# Surface photoeffect from the jump of $A_z$ at a metal face: comments in the margin

## 1. Premises and conventions

The metal fills $z<0$, vacuum fills $z>0$, and $z$ points out of the metal. The electron has charge $-e$ and mass $m$. The light has the time factor $e^{-i\omega t}$ and arrives p-polarised in the $xz$ plane at the angle $t$ from the normal, with $0<t<\pi/2$.

The derivation uses these premises.

1. The metal responds locally, with a dielectric function $\epsilon(\omega)$ that steps to 1 at $z=0$.
2. The light field is described with zero scalar potential, so $\mathbf E=-\partial_t\mathbf A=i\omega\mathbf A$.
3. The current is of first order in the intensity, and $\mathbf A$ is taken as constant on each side of the step over the region that emits.
4. Emission is along the normal of a (100) face. The initial state $\psi_i$ and the final state $\psi_f$ are both invariant under rotation by $\pi$ about that normal.
5. Inside the metal $\psi_f$ is a single Bloch wave damped as $e^{z/2\lambda}$, so that its density falls by $1/e$ over the depth $\lambda$.

## 2. Where the divergence enters

The kinetic energy $(\mathbf p+e\mathbf A)^2/2m$ has the linear part
$$H'=\frac{e}{2m}\left(\mathbf A\cdot\mathbf p+\mathbf p\cdot\mathbf A\right).$$
Acting on any $\psi$, the product rule gives
$$\mathbf p\cdot(\mathbf A\psi)=-i\hbar\,(\nabla\cdot\mathbf A)\psi+\mathbf A\cdot\mathbf p\,\psi .$$
Hence
$$\mathbf A\cdot\mathbf p+\mathbf p\cdot\mathbf A=2\mathbf A\cdot\mathbf p-i\hbar\,\nabla\cdot\mathbf A .$$
The matrix element that the golden rule needs is therefore $(e/m)M$ with
$$M=\langle f|\mathbf A\cdot\mathbf p-\tfrac{i\hbar}{2}\nabla\cdot\mathbf A|i\rangle .$$

## 3. Why the divergence cannot be dropped here

With zero scalar potential, Gauss's law reads $i\omega\nabla\cdot\mathbf A=\rho/\varepsilon_0$, where $\rho$ is the total charge density, induced charge included. A jump of $E_z$ means a sheet of charge at $z=0$, so $\nabla\cdot\mathbf A\neq0$ there.

One may pass to the gauge $\nabla\cdot\mathbf A=0$. The sheet then produces a scalar potential $\phi$ through Poisson's equation, and $H'$ gains the term $-e\phi$. The surface effect has moved to another term of $H'$ and has not gone away.

## 4. The strength of the delta function

In each homogeneous half-space the wave is transverse, so $\nabla\cdot\mathbf A=0$ there. At the face $A_x$ is continuous and contributes no delta function. The normal component of $\epsilon\mathbf E$ is continuous, and since $\mathbf E=i\omega\mathbf A$ this means
$$\epsilon A_z^{\rm in}=A_z^{\rm vac}.$$
The derivative of a step is its height times $\delta(z)$. Going towards vacuum, the height is
$$\Delta A=A_z^{\rm vac}-A_z^{\rm in}=A_z^{\rm vac}\left(1-\frac1\epsilon\right)=(\epsilon-1)A_z^{\rm in},$$
and thus $\nabla\cdot\mathbf A=\Delta A\,\delta(z)$.

The last form of $\Delta A$ will decide the line shape: the jump is tied to the inner field by the factor $\epsilon-1$ alone.

## 5. The field at the face

Write $s=\sin t$, $c=\cos t$ and $n=\sqrt{\epsilon-s^2}$. The root is the one with a positive imaginary part when it is complex, since the transmitted factor $e^{-in\omega z/c_0}$, with $c_0$ the speed of light, must decay for $z\to-\infty$. For real $\epsilon>s^2$ the positive root carries energy into the metal.

Transversality fixes the directions of the three waves:

- incident: $A_0(c,0,s)$
- reflected: $rA_0(-c,0,s)$
- transmitted: $\tau A_0(n/s,0,1)$

Continuity of $A_x$ and of $\epsilon A_z$ gives
$$c(1-r)=\frac{n\tau}{s},\qquad s(1+r)=\epsilon\tau .$$
Multiply the first equation by $s$, the second by $c$, and add. The reflection amplitude drops out:
$$2sc=(n+\epsilon c)\tau .$$
The fields on the two sides are therefore
$$A_z^{\rm in}=A_0\frac{2sc}{\epsilon c+n},\qquad A_z^{\rm vac}=A_0\frac{2\epsilon sc}{\epsilon c+\sqrt{\epsilon-s^2}} .$$

## 6. The factor $1/\epsilon$ does not diverge at the plasmon

The factor $1-1/\epsilon$ looks singular at $\epsilon=0$, but $A_z^{\rm vac}$ vanishes there. The product is
$$\Delta A=A_0\frac{2sc(\epsilon-1)}{\epsilon c+n}.$$
At $\epsilon=0$ one has $n=is$, and the jump takes the finite value $2icA_0$.

For real $\epsilon<s^2$ the root is $n=i\sqrt{s^2-\epsilon}$. The squared modulus of the denominator then factorises:
$$\epsilon^2c^2+s^2-\epsilon=(1-\epsilon)(s^2-\epsilon c^2).$$
It follows that
$$\left|\frac{\Delta A}{A_0}\right|^2=\frac{4s^2c^2(1-\epsilon)}{s^2-\epsilon c^2}.$$

Now take the lossless Drude form $\epsilon=1-\omega_p^2/\omega^2$ as the model of the metal. The condition $\epsilon<s^2$ becomes $\omega<\omega_p/c$, and in that range
$$\left|\frac{\Delta A}{A_0}\right|^2=\frac{4s^2c^2\omega_p^2}{c^2\omega_p^2-\omega^2\cos2t}.$$
For $t<\pi/4$ this rises with $\omega$ up to $\omega_p/c$. Beyond that point $1-\epsilon$ falls while $\epsilon c+n$ grows, so the jump decreases. In this model the jump is thus largest at $\omega=\omega_p/\cos t$, which lies above the plasmon frequency. Its value there follows from $n=0$ and $\epsilon=s^2$:
$$|\Delta A|=\frac{2c^2}{s}A_0 .$$

## 7. The surface amplitude accepts every $k_z$

Rotation by $\pi$ about the normal reverses $p_x$, so premise 4 makes the matrix element of $A_xp_x$ vanish. The normal component remains. Define the integrals over the surface plane
$$w=\int dx\,dy\,\psi_f^*\psi_i\Big|_{z=0},\qquad W(z)=\int dx\,dy\,\psi_f^*p_z\psi_i ,$$
and assume $w\neq0$. The amplitude is
$$M=A_z^{\rm in}\int_{-\infty}^0W\,dz+A_z^{\rm vac}\int_0^\infty W\,dz-\frac{i\hbar}{2}\Delta A\,w .$$
The last term contains the wave functions at a single plane. It imposes no relation between the normal wave numbers of the two states, because the Fourier transform of $\delta(z)$ is constant.

## 8. The direct amplitude has a finite width in $k_z$

Inside the metal the product of two Bloch waves is a sum of exponentials. Their wave numbers are $k_i-k_f+G$, where $G$ runs over the normal components of reciprocal lattice vectors. Near a direct transition one of them is small; call it
$$q=k_i+G-k_f .$$
Write its term in $W$ as $\hbar wg\,e^{iqz+z/2\lambda}$, which defines the complex wave number $g$. Its integral is
$$\hbar wg\int_{-\infty}^0e^{iqz+z/2\lambda}dz=\frac{\hbar wg}{iq+1/(2\lambda)} .$$
This is the direct peak. Its width in $q$ comes from the finite escape depth.

The remaining terms of $W$ inside give a contribution $\hbar w\,b_{\rm in}$, and the vacuum side gives $\hbar w\,b_{\rm out}$, with $b_{\rm in}$ and $b_{\rm out}$ dimensionless. Using $A_z^{\rm vac}=\epsilon A_z^{\rm in}$ and $\Delta A=(\epsilon-1)A_z^{\rm in}$,
$$M=\hbar wA_z^{\rm in}\left[\frac{g}{iq+1/(2\lambda)}+S\right],\qquad S=\frac{i(1-\epsilon)}2+b_{\rm in}+\epsilon b_{\rm out}.$$

## 9. The split into surface and bulk depends on operator order

The same interaction may be written with $\mathbf p$ on the left:
$$\tfrac12(\mathbf A\cdot\mathbf p+\mathbf p\cdot\mathbf A)=\mathbf p\cdot\mathbf A+\tfrac{i\hbar}2\nabla\cdot\mathbf A .$$
The divergence term now has the opposite sign. The total is unchanged, since integration by parts across the step supplies the difference:
$$\int A_z\,\partial_z(\psi_f^*\psi_i)\,dz=-\Delta A\,\psi_f^*\psi_i\Big|_{z=0}.$$
A statement about the sign of "the surface term" therefore needs the operator order. Here $\mathbf p$ acts on the initial state, and $b_{\rm in}$ and $b_{\rm out}$ belong to that choice.

## 10. The asymmetric line

Take $g$, $\lambda$, $w$ and $S$ as constant across the line, with $S\neq0$, and set $x=2\lambda q$. Since $1+ix=i(x-i)$,
$$M=\hbar wA_z^{\rm in}S\left[1+\frac{\rho}{x-i}\right],\qquad\rho=-\frac{2i\lambda g}{S}.$$
The squared modulus of the bracket is
$$F(x)=\frac{(x+\mathrm{Re}\,\rho)^2+(1-\mathrm{Im}\,\rho)^2}{x^2+1}=1+\frac{2x\,\mathrm{Re}\,\rho+|\rho|^2-2\,\mathrm{Im}\,\rho}{1+x^2}.$$
The term odd in $x$ comes from the interference of the two amplitudes, and the line is asymmetric when $\mathrm{Re}\,\rho\neq0$. For $\mathrm{Im}\,\rho=1$ it becomes Fano's form $(x+\mathrm{Re}\,\rho)^2/(x^2+1)$, with a zero at $x=-\mathrm{Re}\,\rho$. For other values of $\mathrm{Im}\,\rho$ the minimum does not reach zero, so "Fano-type" is the right word for the general case.

The angle of incidence has cancelled from $\rho$. Under the premises, turning the sample relative to the beam rescales the normal-emission line by $|A_z^{\rm in}|^2$ and leaves its shape alone. The photon energy changes the shape through $\epsilon$.

## 11. From $q$ to the energy axis

At fixed photon energy the initial energy $E$ and the final energy $E+\hbar\omega$ move together. With group velocities $v_i$ and $v_f$ of the two waves,
$$\frac{dq}{dE}=\frac1\hbar\left(\frac1{v_i}-\frac1{v_f}\right).$$
If this is nonzero and constant across the line, $x$ is linear in energy and the asymmetry carries over to the spectrum. The sign of $dq/dE$ decides whether positive $x$ lies on the high-energy side. The density of initial states at fixed surface momentum is taken as constant across the line, so the spectrum follows $|M|^2$.

## 12. Position and height of the peak

Now let the divergence supply the whole smooth amplitude, $b_{\rm in}=b_{\rm out}=0$, and let $\epsilon$ be the lossless Drude function. Write $g=|g|e^{i\varphi}$. Then
$$\rho=-Re^{i\varphi},\qquad R=\frac{4\lambda|g|}{1-\epsilon}=4\lambda|g|\frac{\omega^2}{\omega_p^2}.$$
With $u=R+2\sin\varphi$ the line is
$$F(x)=1+R\,\frac{u-2x\cos\varphi}{1+x^2}.$$
Put $x=\tan(\theta/2)$. The fraction becomes $\tfrac12[u(1+\cos\theta)-2\cos\varphi\sin\theta]$, whose extremes follow from the amplitude of a sinusoid:
$$F_\pm=1+\frac R2\left(u\pm\sqrt{u^2+4\cos^2\varphi}\right).$$
The maximum lies at
$$x_+=-\frac{2\cos\varphi}{u+\sqrt{u^2+4\cos^2\varphi}},$$
and for $\cos\varphi\neq0$ the minimum lies at $x_-=-1/x_+$.

The denominator of $x_+$ grows with $u$. At fixed $g$ and $\lambda$, with $\cos\varphi\neq0$, the displacement of the peak therefore shrinks steadily as the photon energy rises. Nothing in $R$ is singular at $\omega_p$, and the interference keeps its sign when the photon energy crosses the plasmon.

## 13. Illustration: Al(100) below and above the plasmon

The photon energies are 10 eV and 20 eV, and the angle of incidence is 30°. The work function of Al(100) is the compiled value 4.31 eV (Tran 2019). The other parameters are assumed and define a model:

- plasmon energy $\hbar\omega_p=$ 15 eV
- initial state 2 eV below the Fermi level
- escape depth $\lambda=$ 0.5 nm
- $|g|=$ 1 nm$^{-1}$ and $\varphi=$ 30°
- $b_{\rm in}=b_{\rm out}=0$, and the same $w$ at both photon energies

The kinetic energy in vacuum is the photon energy less the work function and the depth of the initial state. The higher photon energy lies above $\hbar\omega_p/\cos t=$ 17.3 eV, so its transmitted light wave propagates, while at the lower one it is evanescent.

| Quantity | Below | Above |
|---|---|---|
| photon energy (eV) | 10 | 20 |
| kinetic energy in vacuum (eV) | 3.69 | 13.7 |
| $\epsilon$ | −1.25 | 0.438 |
| $\lvert A_z^{\rm in}/A_0\rvert^2$ | 0.281 | 1.14 |
| $\lvert\Delta A/A_0\rvert^2$ | 1.42 | 0.360 |
| $R$ | 0.889 | 3.56 |
| peak position $x_+$ | −0.389 | −0.184 |
| peak position $q=x_+/2\lambda$ (nm$^{-1}$) | −0.389 | −0.184 |
| peak over background $F_+$ | 2.98 | 17.8 |
| minimum over background $F_-$ | 0.700 | 0.434 |
| peak of $\lvert M\rvert^2$ in units of $(\hbar\lvert w\rvert A_0/2)^2$ | 4.23 | 6.39 |

The last row uses $|M|^2=(\hbar|w|/2)^2|\Delta A|^2F$, which follows from $S=i(1-\epsilon)/2$. Without the surface amplitude the peak would sit at $x=0$ at both photon energies. In the model the interference displaces it to negative $x$, and by more below the plasmon than above. The surface background $|\Delta A|^2$ is larger below the plasmon, while the inner field that drives the direct transition is larger above it.

How does the line differ below and above the plasmon? The plot shows $|M|^2$ against $x=2\lambda q$ at photon energies of 10 eV and 20 eV, with the angle of incidence fixed at 30°, $\hbar\omega_p=$ 15 eV, $\lambda=$ 0.5 nm, $|g|=$ 1 nm$^{-1}$ and $\varphi=$ 30°. Both lines peak at negative $x$ and dip at positive $x$, but the line above the plasmon has the higher peak, closer to $x=0$, on a lower background.

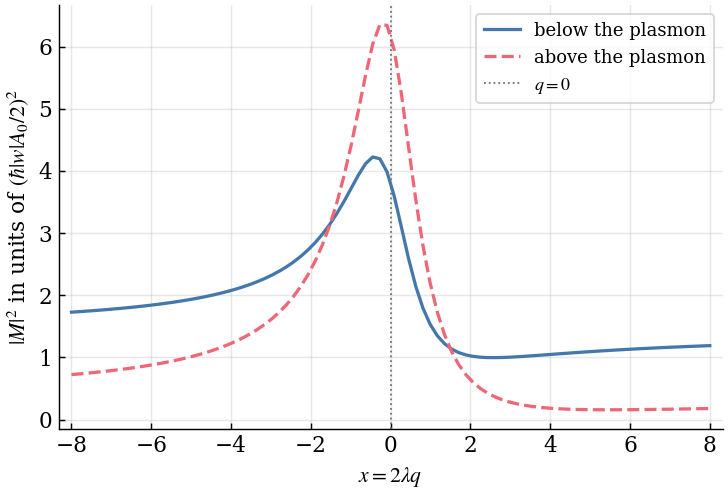

